# Surface strain pattern above a buried twist network

## Statement

A crystalline layer of thickness $h$ is bonded to a substrate with a small twist about the interface normal. The twist is carried by a square network of screw dislocations of spacing $D$ and Burgers vector length $b$, and the upper face of the layer is free of traction. For isotropic linear elasticity with the same shear modulus in layer and substrate, the engineering shear strain at the free surface is

$$
\gamma_{xy}(x,y)=\frac{2b}{D}\sum_{n=1}^{\infty}e^{-2\pi nh/D}\left[\cos\frac{2\pi nx}{D}-\cos\frac{2\pi ny}{D}\right].
\tag{1}
$$

All other strain components vanish there. The lowest harmonic contributed by each of the two arrays has the amplitude

$$
G=\frac{2b}{D}\,e^{-2\pi h/D}.
\tag{2}
$$

The largest shear of the complete pattern, with all harmonics of both arrays included, is

$$
\gamma_{\max}=\frac{2b}{D\,\sinh(2\pi h/D)} .
\tag{3}
$$

The length that governs the loss of the pattern with thickness is $D/2\pi$, not $D$. For a required amplitude $g<2b/D$, the layer must satisfy

$$
h\le\frac{D}{2\pi}\ln\frac{2b}{gD}.
\tag{4}
$$

At fixed $h$ and $b$, the amplitude $G$ is largest for $D=2\pi h$.

## Premises and conventions

**Geometry.** The axes $x$ and $y$ lie in the interface $z=0$, and $z$ points out of the crystal. The layer fills $0<z<h$ and the substrate fills $z<0$. Both are unbounded laterally.

**Elasticity.** Layer and substrate are isotropic and linear, with a common shear modulus $\mu$. Displacement gradients are small, so the fields of the two arrays add. Engineering shear is twice the tensor shear:

$$
\gamma_{xy}=\frac{\partial u_y}{\partial x}+\frac{\partial u_x}{\partial y}=2\varepsilon_{xy}.
$$

**Network.** The dislocations are infinite, straight screws with sharp cores. The first array has lines parallel to $y$ at $x=mD$, and the second has lines parallel to $x$ at $y=mD$, with $m$ any integer. The displacement jump across the interface is the value at $z=0^+$ minus the value at $z=0^-$. On crossing a line of the first array towards larger $x$, the jump of $u_y$ rises by $b$. On crossing a line of the second array towards larger $y$, the jump of $u_x$ falls by $b$. A quarter turn about $z$ carries one array into the other, so both have the same handedness.

**Boundary conditions.** The tractions $\sigma_{xz}$, $\sigma_{yz}$ and $\sigma_{zz}$ vanish at $z=h$ and are continuous at $z=0$. Displacement gradients have the period of the array and vanish for $z\to-\infty$. The jump and traction conditions hold for every Fourier coefficient, which excludes additional line forces or force multipoles at the cores.

The following abbreviations are used:

$$
k_n=\frac{2\pi n}{D},\qquad \eta=\frac{2\pi h}{D},\qquad q=e^{-\eta}.
$$

## Proof

### Step 1. Reduction to a scalar problem

For the first array, take the displacement $\mathbf u=(0,w(x,z),0)$. Its divergence is zero because $w$ does not depend on $y$. The equilibrium equation of an isotropic solid without body forces therefore becomes

$$
\mu\left(\frac{\partial^2w}{\partial x^2}+\frac{\partial^2w}{\partial z^2}\right)=0 .
\tag{5}
$$

The nonzero stresses are

$$
\sigma_{xy}=\mu\frac{\partial w}{\partial x},\qquad
\sigma_{yz}=\mu\frac{\partial w}{\partial z}.
$$

The conditions on $\sigma_{xz}$ and $\sigma_{zz}$ are thus met identically. What remains is $\partial w/\partial z=0$ at $z=h$ and continuity of $\partial w/\partial z$ at $z=0$.

### Step 2. Fourier form of the displacement jump

With the additive constant chosen to make it odd, the jump of $w$ is a staircase $J(x)$. It equals $b/2$ for $0<x<D$ and rises by $b$ at each line. Split it into its mean slope and a periodic remainder:

$$
J(x)=\frac{b}{D}x+r(x),\qquad
r(x)=b\left(\frac12-\frac{x}{D}\right)\quad(0<x<D).
$$

The remainder is odd and has period $D$, so it contains sine terms and no others. Its coefficients are

$$
s_n=\frac{2}{D}\int_0^D b\left(\frac12-\frac{x}{D}\right)\sin(k_nx)\,dx .
$$

The constant $1/2$ contributes zero over a full period. Integration by parts gives $\int_0^D x\sin(k_nx)\,dx=-D/k_n$, because $\cos(k_nD)=1$ and the remaining cosine integral vanishes. Hence

$$
s_n=\frac{2b}{Dk_n}=\frac{b}{\pi n}.
\tag{6}
$$

### Step 3. The mean slope

The part of $w$ that does not oscillate in $x$ is linear, $\alpha x+\beta z+c$, in each region. In the layer, the free surface requires $\beta=0$. In the substrate, the vanishing gradients at depth require $\alpha=\beta=0$. The mean jump then fixes $\alpha=b/D$ in the layer. A common constant is a rigid translation and is set to zero. The first array alone therefore gives the layer the mean displacement $w=bx/D$.

### Step 4. The oscillating part

For harmonic $n$, equation (5) requires a $z$-dependence built from $e^{k_nz}$ and $e^{-k_nz}$. The free surface selects $\cosh[k_n(h-z)]$ in the layer, and decay at depth selects $e^{k_nz}$ in the substrate:

$$
w_n=\begin{cases}
A_n\cosh[k_n(h-z)]\sin(k_nx), & 0<z<h,\\
B_n e^{k_nz}\sin(k_nx), & z<0.
\end{cases}
$$

Continuity of traction and the prescribed jump at $z=0$ give

$$
-A_n\sinh(k_nh)=B_n,\qquad
A_n\cosh(k_nh)-B_n=s_n .
$$

Substitution of the first equation into the second yields

$$
A_n\left[\cosh(k_nh)+\sinh(k_nh)\right]=A_ne^{k_nh}=s_n,
$$

so that

$$
A_n=s_ne^{-k_nh},\qquad B_n=-s_ne^{-k_nh}\sinh(k_nh).
\tag{7}
$$

A cosine term in $w$ would have zero jump. The same two equations with $s_n=0$ give it zero amplitude, so the solution is complete.

### Step 5. Surface strain of one array

The layer displacement is the sum of the mean and oscillating parts:

$$
w(x,z)=\frac{b}{D}x+\sum_{n=1}^{\infty}\frac{b}{\pi n}e^{-k_nh}\cosh[k_n(h-z)]\sin(k_nx).
\tag{8}
$$

The identity

$$
e^{-k_nh}\cosh[k_n(h-z)]=\frac12\left[e^{-k_nz}+e^{-k_n(2h-z)}\right]\le e^{-k_nz}
$$

shows that the series and its differentiated series converge uniformly on any range $z\ge z_0>0$ within the layer. Term-by-term differentiation is therefore permitted. At $z=h$ the two exponentials are equal. One is the field of the buried array, and the other is the field added by the free surface. Since $k_ns_n=2b/D$ for every $n$,

$$
\left.\frac{\partial w}{\partial x}\right|_{z=h}
=\frac{b}{D}\left[1+2\sum_{n=1}^{\infty}q^n\cos(k_nx)\right].
\tag{9}
$$

The term $n=1$ has the amplitude $2bq/D$, which is equation (2).

The sum in equation (9) is the real part of a geometric series. With $\varphi=2\pi x/D$,

$$
1+2\sum_{n=1}^{\infty}q^n\cos n\varphi
=\frac{1-q^2}{1-2q\cos\varphi+q^2}
=\frac{\sinh\eta}{\cosh\eta-\cos\varphi}\equiv F(\varphi).
\tag{10}
$$

The last form follows on division of numerator and denominator by $2q$.

### Step 6. Superposition of the two arrays

The second array obeys the same scalar problem with $x$ replaced by $y$ and the opposite sign of the jump. Its displacement is $u_x=-w(y,z)$. The surface shear is therefore

$$
\gamma_{xy}
=\frac{b}{D}\left[F\!\left(\frac{2\pi x}{D}\right)-F\!\left(\frac{2\pi y}{D}\right)\right].
\tag{11}
$$

The two mean shears $b/D$ and $-b/D$ cancel, and insertion of the series gives equation (1). The normal strains vanish because $u_y$ does not depend on $y$, $u_x$ does not depend on $x$, and $u_z=0$. The shears $\gamma_{xz}$ and $\gamma_{yz}$ vanish at the surface by the traction condition.

The mean displacements do not cancel in the rotation. The layer turns about $z$ by

$$
\theta=\frac12\left\langle\frac{\partial u_y}{\partial x}-\frac{\partial u_x}{\partial y}\right\rangle
=\frac12\left(\frac{b}{D}+\frac{b}{D}\right)=\frac{b}{D},
\tag{12}
$$

with $\theta$ in radians and angle brackets for the lateral average. This links the network spacing to the twist within the small-gradient premise.

### Step 7. Largest shear of the pattern

The function $F$ is largest at $\cos\varphi=1$ and smallest at $\cos\varphi=-1$. The difference in equation (11) is therefore greatest at $x=0$, $y=D/2$. This point lies above a line of the first array, midway between two lines of the second. There,

$$
\gamma_{\max}=\frac{b}{D}\left[\frac{\sinh\eta}{\cosh\eta-1}-\frac{\sinh\eta}{\cosh\eta+1}\right]
=\frac{b}{D}\,\frac{2\sinh\eta}{\cosh^2\eta-1}
=\frac{2b}{D\sinh\eta},
$$

which is equation (3). Exchange of the two coordinates gives the opposite extreme. Directly above a crossing of two lines, $x=y=0$ and the shear is zero.

The lowest harmonics of both arrays together give $2G$ at the point of largest shear. Since $1/\sinh\eta=2q/(1-q^2)$,

$$
\frac{2G}{\gamma_{\max}}=1-q^2 .
\tag{13}
$$

The fraction of the peak left out by the lowest harmonics is thus $q^2=e^{-4\pi h/D}$.

### Step 8. Thickness and spacing conditions

At fixed $D$, equation (2) falls by a factor $e$ for each added thickness $D/2\pi$. The condition $G\ge g$ reads $e^{-2\pi h/D}\ge gD/2b$. Its logarithm gives equation (4).

A layer as thick as the spacing, $h=D$, retains the fraction $e^{-2\pi}=$ 0.00187 of the prefactor $2b/D$. To retain one tenth of the prefactor, the thickness may be at most 0.366 $D$.

At fixed $h$ and $b$, the spacing enters both the prefactor and the exponent:

$$
\frac{d\ln G}{dD}=-\frac1D+\frac{2\pi h}{D^2}
=\frac{2\pi h-D}{D^2}.
$$

The derivative is positive for $D<2\pi h$ and negative for $D>2\pi h$. The maximum and the corresponding twist are

$$
D_{\mathrm{opt}}=2\pi h,\qquad
\theta_{\mathrm{opt}}=\frac{b}{2\pi h},\qquad
G_{\mathrm{opt}}=\frac{b}{\pi e h}.
\tag{14}
$$

A larger twist raises the prefactor but shortens the decay length. Beyond $\theta_{\mathrm{opt}}$ the second effect prevails. This completes the proof.

## Check against an isolated dislocation

For $D\to\infty$ at fixed $x$ and $h$, the expansions $\sinh\eta\simeq2\pi h/D$ and $\cosh\eta-\cos\varphi\simeq2\pi^2(h^2+x^2)/D^2$ turn the strain of one array into

$$
\frac{b}{D}F\!\left(\frac{2\pi x}{D}\right)\longrightarrow\frac{b}{\pi}\,\frac{h}{x^2+h^2}.
\tag{15}
$$

The same result follows from an image construction. In an unbounded crystal, a screw at the origin with the stated sign has, for $z>0$, the displacement $(b/2\pi)\arctan(x/z)$ and the gradients

$$
\frac{\partial w}{\partial x}=\frac{b}{2\pi}\frac{z}{x^2+z^2},\qquad
\frac{\partial w}{\partial z}=-\frac{b}{2\pi}\frac{x}{x^2+z^2}.
$$

An image screw of opposite sign at $z=2h$ adds

$$
-\frac{b}{2\pi}\frac{z-2h}{x^2+(z-2h)^2}
\quad\text{and}\quad
\frac{b}{2\pi}\frac{x}{x^2+(z-2h)^2}.
$$

At $z=h$ the gradients along $z$ cancel, as the free surface requires. The gradients along $x$ are equal and add to equation (15). This confirms both the sign and the surface factor of two.

## Numerical illustration

Consider a model III–V semiconductor layer of thickness $h=$ 8 nm, bonded with a twist of 0.6° to a substrate of the same shear modulus. The Burgers vector length is an assumed parameter, $b=$ 0.4 nm. The square screw network and isotropic elasticity are the premises stated above.

1. The twist in radians is $\theta=$ 0.0105. Equation (12) gives the spacing $D=b/\theta=$ 38.2 nm.
2. The decay length is $D/2\pi=$ 6.08 nm. The exponent is $\eta=2\pi h/D=$ 1.32, and the attenuation is $q=e^{-\eta}=$ 0.268.
3. The prefactor is $2b/D=2\theta=$ 2.09 percent. The surface amplitude from each array is therefore

   $G=2\theta q=$ 0.562 percent engineering shear.

4. With both arrays and all harmonics, equation (3) gives $\gamma_{\max}=$ 1.21 percent. The lowest harmonics alone give $2G=$ 1.12 percent. The fraction they leave out is $q^2=$ 7.19 percent of the full peak.
5. For this thickness, equation (14) gives the optimum spacing 50.3 nm, reached at a twist of 0.456°. The amplitude there would be 0.585 percent. The chosen twist is larger than the optimum and yields 95.9 percent of that maximum amplitude.

These strains belong to the model with the assumed Burgers vector length.

The maximum of the amplitude $G$ shifts to smaller twist as the layer gets thicker. The curves show $G$ against $\theta$ for layers of thickness $h=$ 4, 8 and 16 nm, with $b$ held at 0.4 nm. The chosen twist of 0.6° lies beyond the maximum for the 8 nm layer but short of it for the 4 nm layer.

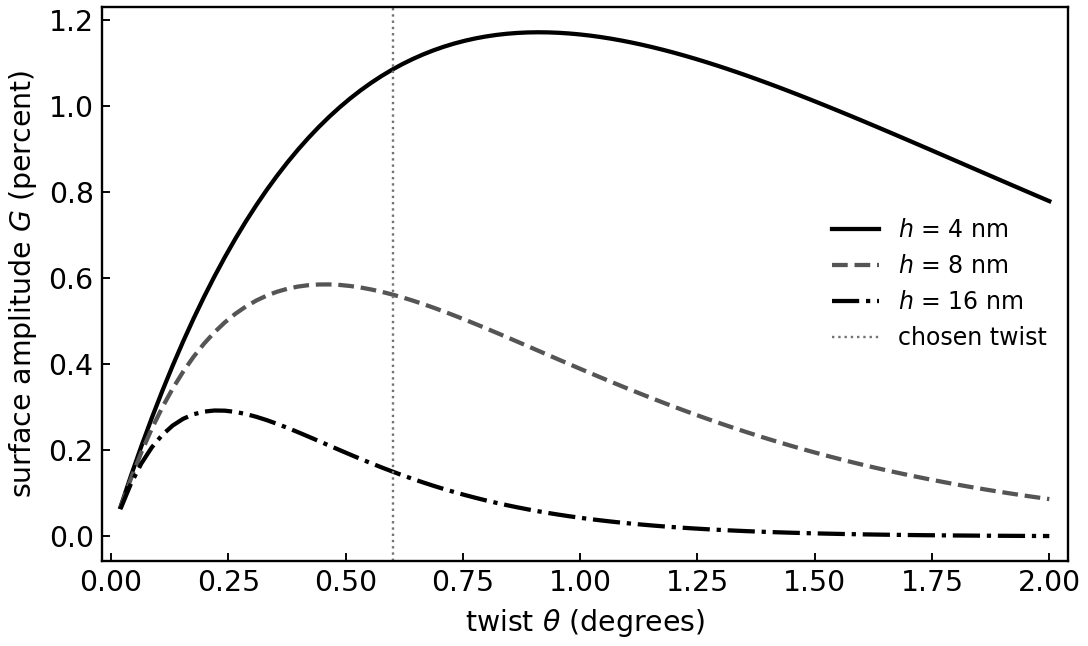

